# Sheet charge and threshold offset from tri-gate fins of different width

Four tri-gate transistors share one polar barrier and differ in fin width; the narrowest fin is 50 nm wide. Their threshold voltages determine the polarisation sheet charge and the threshold that the fins would have without it. These two parameters then give the width below which a fin is normally off, that is, has a positive threshold.

## The data

The readings below were made for this exercise and rounded as measured data are.

| Fin width $w$ (nm) | Threshold $V_{th}$ (V) |
|---|---|
| 50 | −0.51 |
| 100 | −1.33 |
| 200 | −1.86 |
| 1000 | −2.40 |

Each voltage has an independent error with standard deviation $s$ = 0.03 V. The barrier thickness is $t$ = 20 nm with a standard error of 0.5 nm, common to all four fins. The widths are taken as free of error. The model system has an assumed relative permittivity of 9, the same in barrier and channel.

**Task.** Find the sheet charge density $\sigma$, the offset $V_0$ and the width $w_0$ at which the threshold is zero, each with its error.

## Premises of the model

Let $x$ run across the fin from its centre and $y$ downwards from the top gate. The gates at $x=\pm w/2$ and $y=0$ form one equipotential. The fin is long, so nothing varies along it, and deep, so it is treated as extending to $y\to\infty$. Up to the onset of conduction, the one charge inside the gates is a uniform sheet $\sigma>0$ at the barrier/channel interface, $y=t$.

Write the potential as the gate potential plus $\phi(x,y)$. Then

$$\nabla^2\phi=-\frac{\sigma}{\varepsilon}\,\delta(y-t),$$

with $\phi=0$ on all gates and $\phi\to0$ at great depth.

Electrons first collect where $\phi$ is highest in the channel, $y\ge t$. Two steps locate this point:

- **Depth.** Below the sheet $\phi$ is harmonic, and it vanishes on the side walls and at great depth. Since $\phi\ge0$, the maximum principle puts its largest value on $y=t$.
- **Width.** The source does not depend on $x$, so $\partial_x\phi$ is harmonic throughout the fin. In the right half it is zero at $x=0$ by symmetry, zero on the top gate, and not positive at the side gate, where $\phi$ falls to zero. Hence $\partial_x\phi\le0$ there, and the maximum is at $x=0$.

Threshold is defined classically: the conduction band edge at $(0,t)$, on the channel side, meets the source Fermi level. Raising the gate voltage raises the whole potential equally, so

$$V_{th}=V_0-\phi(0,t),$$

where $V_0$ is the threshold for $\sigma=0$. It is taken to be the same for all four fins.

## The width dependence

With $q_k=(2k+1)\pi/w$, the constant 1 has the expansion

$$1=\sum_{k\ge0}\frac{4(-1)^k}{(2k+1)\pi}\cos q_kx ,\qquad |x|<w/2 .$$

For each cosine we need the solution of $f''-q^2f=-\delta(y-t)$ that vanishes at $y=0$ and at great depth. It is

$$f=\frac{e^{-qt}\sinh qy}{q}\ (y\le t),\qquad f=\frac{\sinh(qt)\,e^{-qy}}{q}\ (y\ge t).$$

The two parts agree at $y=t$, and the slope drops by 1 there, as the delta function requires. The value at the sheet is $f(t)=(1-e^{-2qt})/(2q)$. Summing the modes at $x=0$ gives

$$V_{th}=V_0-E\,\ell(w,t),\qquad E=\frac{\sigma}{\varepsilon},$$

$$\ell(w,t)=\frac{2w}{\pi^2}\sum_{k\ge0}(-1)^k\,\frac{1-e^{-2(2k+1)\pi t/w}}{(2k+1)^2}.$$

The length $\ell$ contains all the geometry, and the field $E$ contains the charge. The problem is therefore linear in the unknowns $V_0$ and $E$.

An integral form is convenient for numbers and for errors. Insert $1-e^{-2q_kt}=2q_k\int_0^t e^{-2q_ks}\,ds$ and use $\sum_k(-1)^kr^{2k+1}/(2k+1)=\arctan r$ for $0\le r\le1$:

$$\ell(w,t)=\frac4\pi\int_0^t\arctan\!\left(e^{-2\pi s/w}\right)ds .$$

Three properties follow.

- **Wide fin.** For $w\to\infty$ at fixed $t$ the integrand tends to $\pi/4$, so $\ell\to t$ and the polarisation term tends to $\sigma t/\varepsilon$.
- **Narrow fin.** For $w\to0$ at fixed $t$ the exponentials in the series vanish. Then $\ell/w\to2G/\pi^2$, where $G=\sum_k(-1)^k/(2k+1)^2$ = 0.9160 is Catalan's constant. The polarisation term approaches $2G\sigma w/(\pi^2\varepsilon)$.
- **Monotonic growth.** The integrand grows with $w$, so $\ell$ does too. A narrower fin has a higher threshold.

## Fitting the two parameters

We first evaluate $\ell_i=\ell(w_i,t)$. The last column holds the thickness derivative, read directly from the integral and needed later:

$$g_i=\frac{\partial\ell_i}{\partial t}=\frac4\pi\arctan\!\left(e^{-2\pi t/w_i}\right).$$

| $w_i$ (nm) | $\ell_i$ (nm) | $g_i$ |
|---|---|---|
| 50 | 8.461 | 0.103 |
| 100 | 12.84 | 0.353 |
| 200 | 16.12 | 0.624 |
| 1000 | 19.20 | 0.920 |

The voltage errors are equal, so we minimise $\sum_i(V_i-V_0+E\ell_i)^2$. With bars for means over the four fins and $S=\sum_i(\ell_i-\bar\ell)^2$, setting both derivatives to zero gives

$$E=-\frac1S\sum_i(\ell_i-\bar\ell)V_i,\qquad V_0=\bar V+E\bar\ell .$$

The numbers are $E$ = 0.175 V/nm and $V_0$ = 0.953 V. The sheet density in elementary charges is $\sigma/e=\varepsilon E/e$ = 8.70 × 10¹² cm$^{-2}$.

**Check of the fit.** The sum of squared residuals divided by $s^2$ is 1.86. Four readings and two fitted parameters give an expected value of 2 under the stated premises. The result lies below that, so the residuals give no reason to reject the model.

**Meaning for the 50 nm fin.** Its polarisation term is $E\ell_1$ = 1.48 V, against $Et$ = 3.50 V in the wide limit. The side gates remove the difference, but the fitted threshold is still negative: this fin is normally on.

## How the voltage errors carry through

The formula for $E$ is a weighted sum of independent readings, so

$$\mathrm{var}\,E=\frac{s^2}{S}.$$

The weights $\ell_i-\bar\ell$ add to zero, so $E$ and $\bar V$ are uncorrelated. From $V_0=\bar V+E\bar\ell$ it follows that

$$\mathrm{var}\,V_0=s^2\left(\frac14+\frac{\bar\ell^2}{S}\right),\qquad \mathrm{cov}(V_0,E)=\frac{s^2\bar\ell}{S}.$$

The standard errors are 0.0038 V/nm for $E$ and 0.055 V for $V_0$. Their correlation coefficient is 0.963. A reading error that tilts the fitted line upwards in $E$ also raises its intercept, and this correlation must be kept in any quantity that uses both parameters.

## How the thickness error carries through

A wrong $t$ shifts all $\ell_i$ together, by $g_i\,\delta t$. It cannot be treated as scatter of the readings. Differentiating the fit formulas at fixed voltages gives

$$\frac{dE}{dt}=-\frac1S\left[\sum_i(g_i-\bar g)V_i+2E\sum_i(\ell_i-\bar\ell)g_i\right],$$

$$\frac{dV_0}{dt}=\bar\ell\,\frac{dE}{dt}+E\bar g .$$

The values are −0.0133 V/nm$^2$ and −0.101 V/nm. For the stated thickness error, the shift of $E$ is larger than its standard error from the voltages. With these data, a better value of $t$ improves the sheet charge more than a comparable relative improvement of the voltmeter readings.

## The width for zero threshold

At $w_0$ the two terms cancel:

$$\ell(w_0,t)=\ell_0,\qquad \ell_0=\frac{V_0}{E}.$$

Here $V_0>0$ and $\ell_0<t$. Since $\ell$ rises steadily from 0 to $t$ with width, there is one solution. It is $w_0$ = 29.8 nm, and narrower fins of the model are normally off.

Solving $\ell(w_0,t)=V_0/E$ for the width amounts to finding where the fitted threshold crosses zero. The plot shows $V_{th}=V_0-E\,\ell(w,t)$ against fin width, with $t$ = 20 nm and the fitted values $V_0$ = 0.953 V and $E$ = 0.175 V/nm held fixed, together with the four readings. The curve falls as the fin widens, and its zero lies to the left of the narrowest measured fin, so $w_0$ is an extrapolation of the model beyond the data.

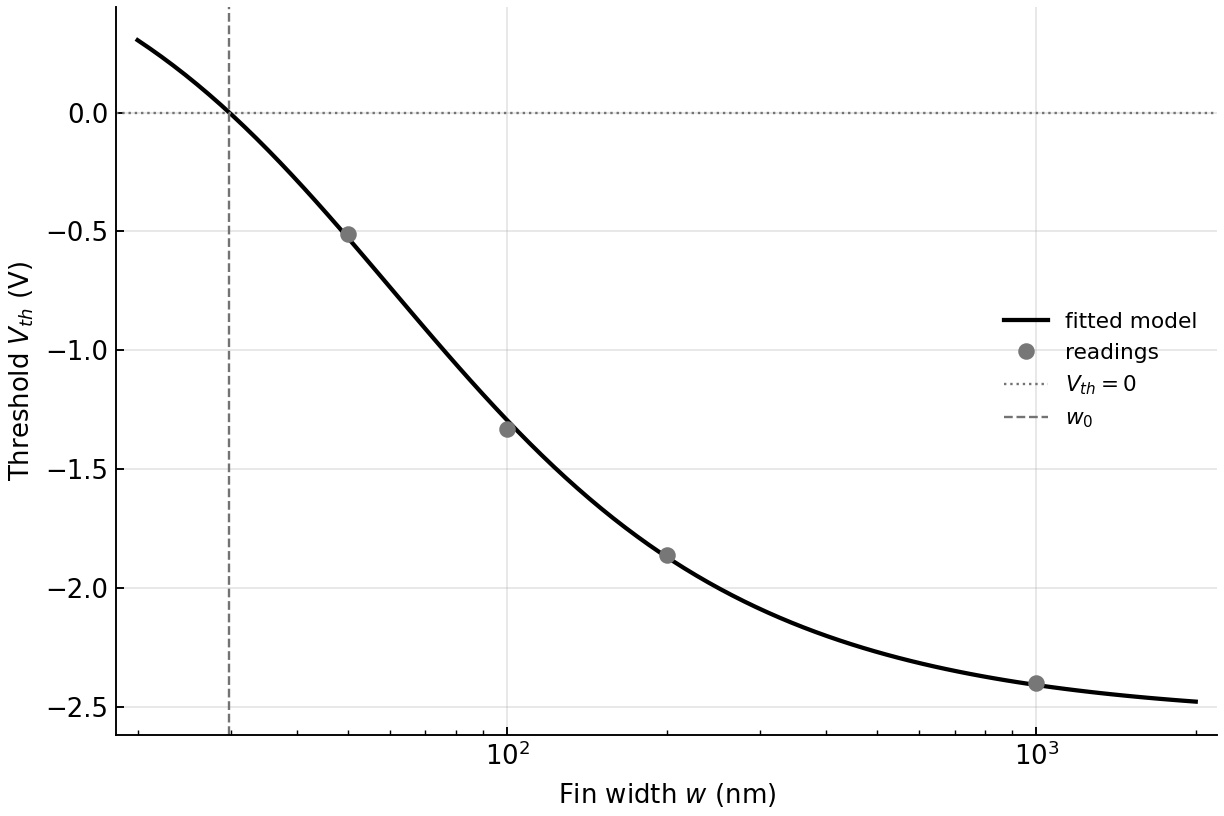

For its error we need $\partial\ell/\partial w$. Scaling $w$ and $t$ by a common factor scales $\ell$ by the same factor, so Euler's theorem gives $\ell=w\,\partial_w\ell+t\,\partial_t\ell$. At the solution,

$$\ell_w=\frac{\ell_0-t\,g_0}{w_0},\qquad g_0=\frac4\pi\arctan\!\left(e^{-2\pi t/w_0}\right).$$

**Voltage part.** To first order, $\delta\ell_0=(\delta V_0-\ell_0\,\delta E)/E=[\delta\bar V+(\bar\ell-\ell_0)\,\delta E]/E$. The two terms in the last form are uncorrelated, hence

$$s_{w_0}=\frac{s}{E\,\ell_w}\sqrt{\frac14+\frac{(\bar\ell-\ell_0)^2}{S}} .$$

This is 1.21 nm. Ignoring the covariance of $V_0$ and $E$ would give 1.98 nm instead, which is too large.

**Thickness part.** Differentiating $\ell(w_0,t)=V_0/E$ with respect to $t$ gives

$$\frac{dw_0}{dt}=\frac1{\ell_w}\left[\frac1E\left(\frac{dV_0}{dt}-\ell_0\frac{dE}{dt}\right)-g_0\right].$$

Its value is −1.07. For $w_0$ the voltage part of the error is the larger one, the opposite of the order found for $E$.

## Results

The voltage and thickness errors are taken as independent, so their contributions add in quadrature.

| Quantity | Value | Voltage error | Thickness error | Combined |
|---|---|---|---|---|
| $E$ (V/nm) | 0.175 | 0.0038 | 0.0067 | 0.0077 |
| $\sigma/e$ (cm$^{-2}$) | 8.70 × 10¹² | 1.9 × 10¹¹ | 3.3 × 10¹¹ | 3.8 × 10¹¹ |
| $V_0$ (V) | 0.953 | 0.055 | 0.051 | 0.075 |
| $w_0$ (nm) | 29.8 | 1.2 | 0.54 | 1.3 |

The assumed permittivity enters the second row alone. The voltages fix $E=\sigma/\varepsilon$, so a different $\varepsilon$ would rescale $\sigma$ in proportion and leave $E$, $V_0$ and $w_0$ unchanged.